\section*{Modal mass and angle random walk of a disk gyroscope from its noise}

A bulk-acoustic silicon disk gyroscope vibrates in a drive mode and senses rotation through a second mode of the same frequency. The Brownian force on the sense mode makes the integrated angle wander. This tutorial derives the size of that wander and then runs the derivation backwards: from noise densities at several drive amplitudes and one ring-down, it infers the quality factor, the modal mass and the rate noise of the mount.

\subsection*{1. Model and conventions}

Let $x$ and $y$ be the modal displacements of the drive and sense modes. Both modes have modal mass $m$ and angular frequency $\omega_0=2\pi f_0$. The drive is held at $x=x_0\cos\omega_0t$. With rotation rate $\Omega$, the sense mode obeys
\begin{equation}
m\ddot y+\frac{m\omega_0}{Q}\dot y+m\omega_0^2y
=2\kappa m\omega_0x_0\,\Omega\sin\omega_0t+F(t)+f(t).
\end{equation}
The first term on the right is the Coriolis force $-2\kappa m\Omega\dot x$, the one inertial force kept in the model. The dimensionless coupling $\kappa$ is assumed to be 1. $F$ is the Brownian force and $f$ a feedback force.

Spectral densities $S$ are one-sided and refer to frequency in hertz: a variance is $\int_0^\infty S\,df$. White noise of density $S$ then has the correlation function $(S/2)\,\delta(t-t')$. Angles are in radians.

\subsection*{2. The Brownian force}

Take $F$ as white with density $S_F$, and set $\Omega=f=0$. With $s=\omega/\omega_0$, the mean square displacement is
\begin{equation}
\langle y^2\rangle=\frac{S_F}{2\pi m^2\omega_0^3}\int_0^\infty
\frac{ds}{(1-s^2)^2+s^2/Q^2}
=\frac{S_FQ}{4m^2\omega_0^3},
\end{equation}
because the integral equals $\pi Q/2$. Classical equipartition at temperature $T$ requires $m\omega_0^2\langle y^2\rangle=k_BT$. Hence
\begin{equation}
S_F=\frac{4k_BTm\omega_0}{Q}.
\end{equation}

\subsection*{3. From force noise to angle random walk}

Let a noiseless feedback force hold $y=0$. The left side of equation (1) vanishes, so $-f$ is a record of the Coriolis force plus the Brownian force. Multiply this record by $\sin\omega_0t$ and integrate over a time $t$ that contains a whole number of half periods:
\begin{equation}
\hat\theta(t)=\frac{1}{\kappa m\omega_0x_0}\int_0^t[-f(t')]\sin\omega_0t'\,dt'.
\end{equation}
For constant $\Omega$, the integral of $\sin^2\omega_0t'$ is $t/2$, and the Coriolis part gives $\hat\theta=\Omega t$. The prefactor is therefore the one that turns the record into an angle.

The Brownian part has zero mean. Its variance follows from the correlation function $(S_F/2)\delta(t-t')$:
\begin{equation}
\langle\delta\hat\theta^2\rangle
=\frac{S_F}{2}\,\frac{t/2}{(\kappa m\omega_0x_0)^2}
=\frac{k_BT}{\kappa^2mQ\omega_0x_0^2}\,t .
\end{equation}
The variance grows in proportion to time. Writing it as $N^2t$ defines the angle random walk $N$. For unit coupling,
\begin{equation}
N=\sqrt{\frac{k_BT}{mQ\omega_0x_0^2}}\qquad\text{in rad}/\sqrt{\text{s}}.
\end{equation}

To connect $N$ with a spectrum, integrate a white rate noise of one-sided density $S_\Omega$ over the time $t$. With $z=\pi ft$, where $f$ is here the frequency,
\begin{equation}
\int_0^\infty S_\Omega\frac{\sin^2(\pi ft)}{(\pi f)^2}\,df
=\frac{S_\Omega t}{\pi}\int_0^\infty\frac{\sin^2z}{z^2}\,dz
=\frac{S_\Omega t}{2}.
\end{equation}
Equating this to $N^2t$ gives $S_\Omega=2N^2$. The one-sided amplitude density of the rate is thus $\sqrt2\,N$. The factor $\sqrt2$ must be removed when a random walk is computed from a one-sided spectrum.

\subsection*{4. The problem}

The following values are made for the exercise and rounded as data are. The disk is at 300 K and has $f_0=$ 3.2 MHz. Both values are treated as free of error.

\textbf{Ring-down.} With drive, feedback and rotation off, the sense-mode envelope reads 60.0 mV at the start and 19.7 mV after 10 ms. Each reading has a standard error of 0.2 mV, and the readout is linear.

\textbf{Noise.} With the feedback on, the one-sided power density $S_i$ of the rate is read at five drive amplitudes $x_i$:

\begin{center}
\begin{tabular}{cc}
\hline
$x_i$ (nm) & $S_i$ ($\mu\text{rad}^2/\text{s}$)\\
\hline
20 & 652\\
30 & 321\\
40 & 187\\
60 & 103\\
80 & 68.6\\
\hline
\end{tabular}
\end{center}

The unit follows from $(\mu\text{rad}/\text{s})^2/\text{Hz}=\mu\text{rad}^2/\text{s}$. Each density has a relative standard error $\varepsilon=$ 2.5\%. The amplitudes share one calibration factor, whose relative standard error is $\delta_x=$ 1.5\%; their ratios are free of error. All errors named here are independent and include rounding.

The mount itself rotates slightly, with a white rate noise of density $S_b$ that is independent of $x_0$ and of the Brownian force. Find $Q$, $m$ and $S_b$ with their standard errors. Then find the drive amplitude at which Brownian noise and mount noise are equal.

\subsection*{5. Quality factor from the ring-down}

For $Q>1/2$, the free solution of equation (1) is a cosine multiplied by $e^{-\omega_0t/(2Q)}$. Let $V_0$ and $V_1$ be the two envelope readings, $t_1$ the time between them and $L=\ln(V_0/V_1)$. Then
\begin{equation}
Q=\frac{\omega_0t_1}{2L}.
\end{equation}
The data give $L=$ 1.11 and $Q=$ 9.03 × 10⁴.

A small change in the readings changes $L$ by $\delta V_0/V_0-\delta V_1/V_1$. With the common standard error $\sigma_V$,
\begin{equation}
\frac{\sigma_Q}{Q}=\frac{\sigma_L}{L}
=\frac{\sigma_V}{L}\sqrt{\frac1{V_0^2}+\frac1{V_1^2}}
=\frac{\sigma_V}{V_0}\,\frac{\sqrt{1+e^{2L}}}{L}.
\end{equation}
This is 0.96\%, or 870 in $Q$.

The last form shows when to take the second reading. A short wait makes the denominator small, while a long wait makes $e^{2L}$ large. Setting the derivative of the logarithm with respect to $L$ to zero gives
\begin{equation}
(L-1)e^{2L}=1,
\end{equation}
with the root $L=$ 1.11. The chosen waiting time lies close to this optimum: its $L$ differs from the root by less than one hundredth.

\subsection*{6. Separating Brownian noise from mount noise}

Choose the middle amplitude of the table as reference, $x_r=$ 40 nm, and define $v_i=(x_r/x_i)^2$. Independent noises add in power, so the model is a straight line in $v$:
\begin{equation}
S(v)=S_b+S_rv,\qquad
S_r=\frac{2k_BT}{\kappa^2mQ\omega_0x_r^2}.
\end{equation}
The intercept is the mount noise. The slope $S_r$ is the Brownian rate density at the reference amplitude.

The standard error of reading $i$ is $\varepsilon S_i$. Weighted least squares therefore minimises
\begin{equation}
\chi^2=\frac1{\varepsilon^2}\sum_i\left(1-\frac{S_b+S_rv_i}{S_i}\right)^2 .
\end{equation}
Define the sums $U_k=\sum_iv_i^k/S_i^2$ and $P_k=\sum_iv_i^k/S_i$. Zero derivatives with respect to $S_b$ and $S_r$ give
\begin{equation}
U_0S_b+U_1S_r=P_0,\qquad U_1S_b+U_2S_r=P_1.
\end{equation}
With $D=U_0U_2-U_1^2$, the solution is
\begin{equation}
S_b=\frac{U_2P_0-U_1P_1}{D},\qquad
S_r=\frac{U_0P_1-U_1P_0}{D}.
\end{equation}
Inserting the table yields $S_b=$ 29.9 $\mu\text{rad}^2/\text{s}$ and $S_r=$ 159 $\mu\text{rad}^2/\text{s}$.

\textbf{Errors of the line.} Hold the weights fixed and let the reading $S_i$ change by the fraction $e_i$. The sums $P_k$ then change by $\sum_iv_i^ke_i/S_i$, and the slope changes by
\begin{equation}
\delta S_r=\sum_i\frac{U_0v_i-U_1}{DS_i}\,e_i .
\end{equation}
The $e_i$ are independent with variance $\varepsilon^2$. Squaring and summing gives $\varepsilon^2(U_0^2U_2-U_0U_1^2)/D^2$, which reduces to $\varepsilon^2U_0/D$. The same step for the intercept and for the product of both changes gives
\begin{equation}
\sigma_r^2=\frac{\varepsilon^2U_0}{D},\qquad
\sigma_b^2=\frac{\varepsilon^2U_2}{D},\qquad
\text{cov}(S_b,S_r)=-\frac{\varepsilon^2U_1}{D}.
\end{equation}
The standard errors are $\sigma_r=$ 3.1 and $\sigma_b=$ 1.9, both in $\mu\text{rad}^2/\text{s}$. The covariance is negative: a steeper line through the same readings has a lower intercept.

The determinant can be written as a sum over pairs,
\begin{equation}
D=\sum_{i<j}\frac{(v_i-v_j)^2}{S_i^2S_j^2}.
\end{equation}
It vanishes if all amplitudes are equal. Repeating a reading at one amplitude thus cannot separate the two noises; different amplitudes are needed.

\textbf{Consistency.} The fitted densities and the deviations, in units of the standard error, are:

\begin{center}
\begin{tabular}{ccc}
\hline
$x_i$ (nm) & fit ($\mu\text{rad}^2/\text{s}$) & (reading $-$ fit)$/(\varepsilon S_i)$\\
\hline
20 & 666 & -0.87\\
30 & 313 & 1.03\\
40 & 189 & -0.42\\
60 & 101 & 0.94\\
80 & 69.6 & -0.60\\
\hline
\end{tabular}
\end{center}

Their squares sum to $\chi^2=$ 3.26. Five readings and two fitted parameters leave three degrees of freedom. For Gaussian errors with the stated variances, $\chi^2$ has mean 3 and standard deviation $\sqrt6$. The value found lies within one standard deviation of the mean, so the readings give no reason to reject the straight line.

\subsection*{7. Modal mass and its error}

Solving the expression for $S_r$ for the mass, and inserting $Q$ from the ring-down, gives
\begin{equation}
m=\frac{2k_BT}{\kappa^2S_rQ\omega_0x_r^2}
=\frac{4k_BT\,L}{\kappa^2S_r\omega_0^2t_1x_r^2}.
\end{equation}
The result is $m=$ 17.9 $\mu$g. What the noise fixes is the product $\kappa^2m$; the separate value of $m$ rests on the assumed coupling.

Taking the logarithm turns the product into a sum, so the relative changes add:
\begin{equation}
\frac{\delta m}{m}=\frac{\delta L}{L}-\frac{\delta S_r}{S_r}-2\frac{\delta x_r}{x_r}.
\end{equation}
The three errors are independent. Their variances add with the squares of these coefficients:
\begin{equation}
\left(\frac{\sigma_m}{m}\right)^2
=\left(\frac{\sigma_L}{L}\right)^2+\left(\frac{\sigma_r}{S_r}\right)^2+4\delta_x^2 .
\end{equation}

\begin{center}
\begin{tabular}{lc}
\hline
Source & contribution to $\sigma_m/m$\\
\hline
Ring-down & 0.96\%\\
Slope of the noise line & 2.0\%\\
Amplitude calibration & 3.0\%\\
Total & 3.7\%\\
\hline
\end{tabular}
\end{center}

The standard error of the mass is therefore 0.67 $\mu$g. The amplitude calibration contributes most, because the amplitude enters squared. With a perfect calibration the total would fall to 2.2\%.

The same formula shows what an error in the quantities taken as exact would do. A relative change in $T$ changes $m$ by the same fraction. A relative change in $f_0$ changes $m$ by twice that fraction with opposite sign, since $\omega_0$ enters once through $Q$ and once through the Brownian noise.

\subsection*{8. Random walk and the useful drive amplitude}

At the drive setting $v$, the Brownian angle random walk is
\begin{equation}
N=\sqrt{\frac{S_rv}{2}},\qquad
\frac{\sigma_N}{N}=\frac{\sigma_r}{2S_r}.
\end{equation}
For the largest amplitude in the table this gives $N=$ 4.46 $\mu\text{rad}/\sqrt{\text{s}}$, or, with 3600 s to the hour, 0.0153 degrees per root hour, with a relative standard error of 0.98\%. The calibration error is absent: $v$ is a ratio of amplitudes, and a common factor cancels. The random walk at a given drive setting is thus known better than the mass inferred from it.

Brownian noise and mount noise are equal where $S_rv=S_b$. The corresponding amplitude is
\begin{equation}
x_c=x_r\sqrt{\frac{S_r}{S_b}}.
\end{equation}
Here the covariance must be kept, since both densities come from one fit:
\begin{equation}
\left(\frac{\sigma_c}{x_c}\right)^2=\frac14\left[
\frac{\sigma_r^2}{S_r^2}+\frac{\sigma_b^2}{S_b^2}
-\frac{2\,\text{cov}(S_b,S_r)}{S_bS_r}\right]+\delta_x^2 .
\end{equation}
The data give $x_c=$ 92.3 nm with a standard error of 3.9 nm. Because the covariance is negative, dropping it would understate this error.

The amplitude $x_c$ lies above the largest amplitude in the table. At that largest amplitude, Brownian noise still supplies 57\% of the fitted density. Within the model, the total density at any amplitude is
\begin{equation}
S=S_b\left(1+\frac{x_c^2}{x_0^2}\right).
\end{equation}
Driving at $x_c$ gives twice the mount noise, and driving at $2x_c$ gives $5/4$ of it. Beyond $x_c$, even an unlimited increase of the amplitude can lower the total density by at most a factor of two.

The plot below shows the five readings and the fitted total density against the drive amplitude, with $S_b=$ 29.9 $\mu\text{rad}^2/\text{s}$ and $S_r=$ 159 $\mu\text{rad}^2/\text{s}$ held fixed. The Brownian part falls as $1/x_0^2$ and crosses the constant mount noise at $x_c$, to the right of all readings. Beyond the crossing the total flattens towards $S_b$.

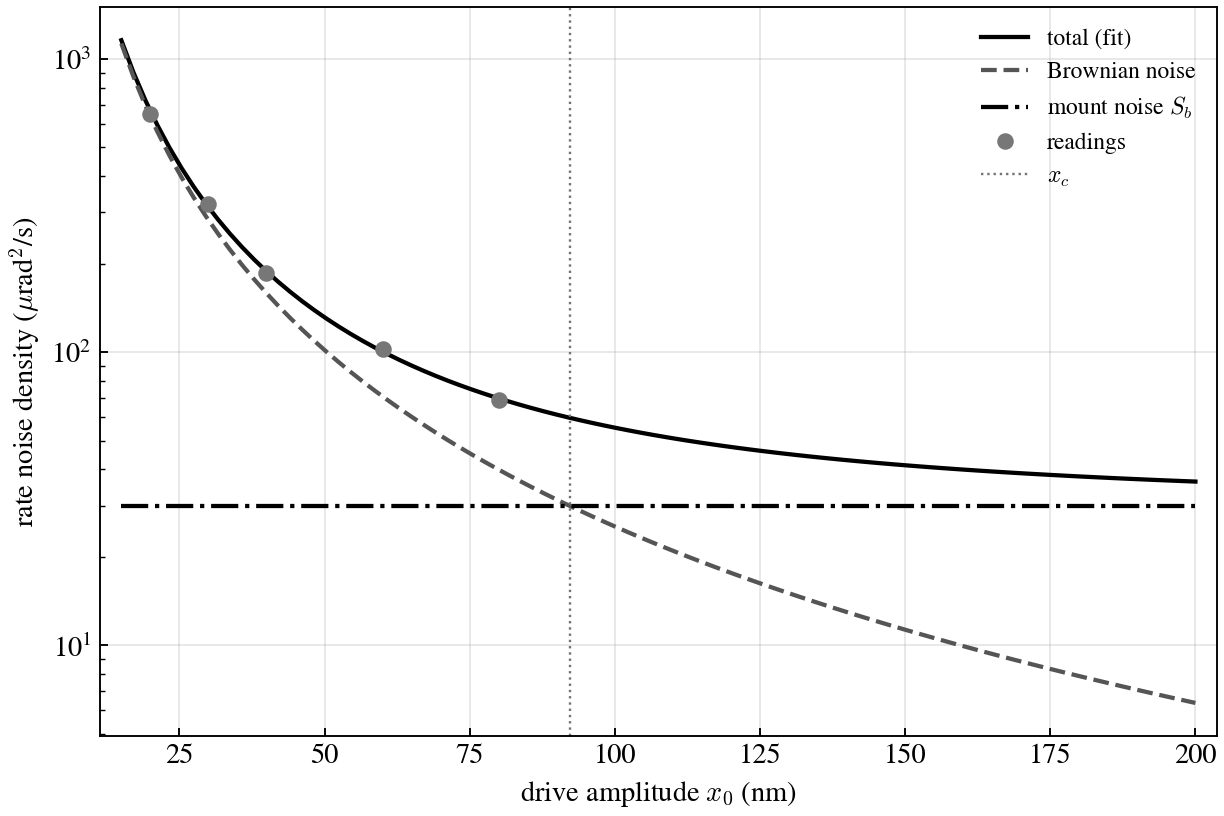

